# Loss peak of a damped polar phonon: when is $\omega_0^2/\gamma$ good enough?

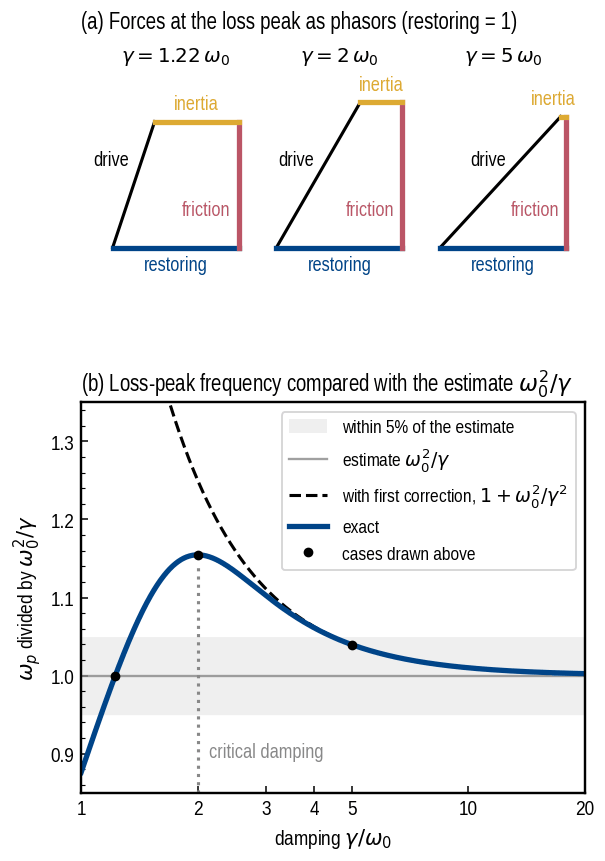

The model is one driven oscillator with natural frequency $\omega_0$ and constant damping rate $\gamma$. $\omega_p$ is where the imaginary permittivity $\varepsilon''$ peaks, solved exactly. (Absorbed power at fixed field is another matter: it peaks at $\omega_0$ for any damping.)

What catches my eye in (b) is that the blue curve meets the grey line at the leftmost dot. The estimate $\omega_0^2/\gamma$ comes from dropping inertia and setting friction equal to the restoring force. Yet in the drawing for that dot, top left, the yellow inertia bar is anything but negligible. Then, as damping increases and the bar shrinks, the estimate gets worse before it gets better.

**Possible explanation.** Inertia acts on the peak in two opposite ways, and at the left dot they cancel.

Take the restoring force as 1, inertia as $u$ and friction as $s$. The height of the red side is then also the ordinate in (b), since $s=\omega_p\gamma/\omega_0^2$. At fixed field, $\varepsilon''$ goes as friction over drive squared, $s/[(1-u)^2+s^2]$. With $s\propto\omega$ and $u\propto\omega^2$, the maximum requires

$$s^2=(1-u)^2+4u(1-u).$$

The first term says that friction has only the remainder of the restoring force to match, because inertia offsets part of it. That lowers the peak frequency. The second is there because this remainder keeps falling as the frequency rises, so the same displacement needs less force against it. That pushes the peak up.

**Test on the drawings.** In the middle one the yellow bar is about a third of the blue one:

$$s^2=\tfrac49+\tfrac89=\tfrac43,\qquad s\approx1.15.$$

That is the height of the middle dot. Now the left drawing: measure yellow against blue and repeat the sum. The second term is again $\tfrac89$, while the first has shrunk to exactly what is needed to make 1. So the agreement there is a cancellation between two large effects of inertia, and the drawing shows both the red side equal to the blue and the reason not to trust it.

The same formula explains the hump. Expanded, it reads $s^2=1+2u-3u^2$, which is largest at $u=\tfrac13$. Since $s^2=(\gamma/\omega_0)^2u$, this means $\gamma=2\omega_0$, on the dotted line. Within the overdamped range, the estimate is therefore at its worst right at the entrance.

**Range for 5%.** The blue curve is inside the grey band in two separate stretches. For the edges I put $s=1.05$ and $s=0.95$ into the quadratic:

| Stretch | $\gamma/\omega_0$ | Why it works |
|---|---:|---|
| left | 1.13 to 1.34 | cancellation |
| right | above 4.44 | inertia is small |

Only the right stretch is a regime. At its edge $u=0.056$, so dropping inertia is justified there, and it becomes more so with every further increase in damping. On the left, a modest change in $\gamma$ takes the curve out of the band, on either side.

**Can the range be widened cheaply?** The dashed curve multiplies the estimate by $1+\omega_0^2/\gamma^2$. To the right of the hump it soon closes on the blue curve. Checking at $\gamma=2.2\,\omega_0$:

- corrected formula: $1+1/4.84=1.207$
- exact: $1.150$
- ratio: $1.207/1.150=1.05$

One extra term thus moves the 5% limit down from about 4.4 to about 2.2, which covers nearly the whole overdamped range.

**Rule to keep.** In the overdamped range the dashed curve lies above the blue one, so $\omega_0^2/\gamma^2$ is a safe upper bound on the fractional error of the bare estimate. For a tolerance $p$, it is enough to have

$$\gamma\ge\frac{\omega_0}{\sqrt p}.$$

That gives $\gamma\ge4.5\,\omega_0$ for 5% and $\gamma\ge10\,\omega_0$ for 1%. Between 2.2 and 4.5, include the correction; below 2.2, solve the quadratic.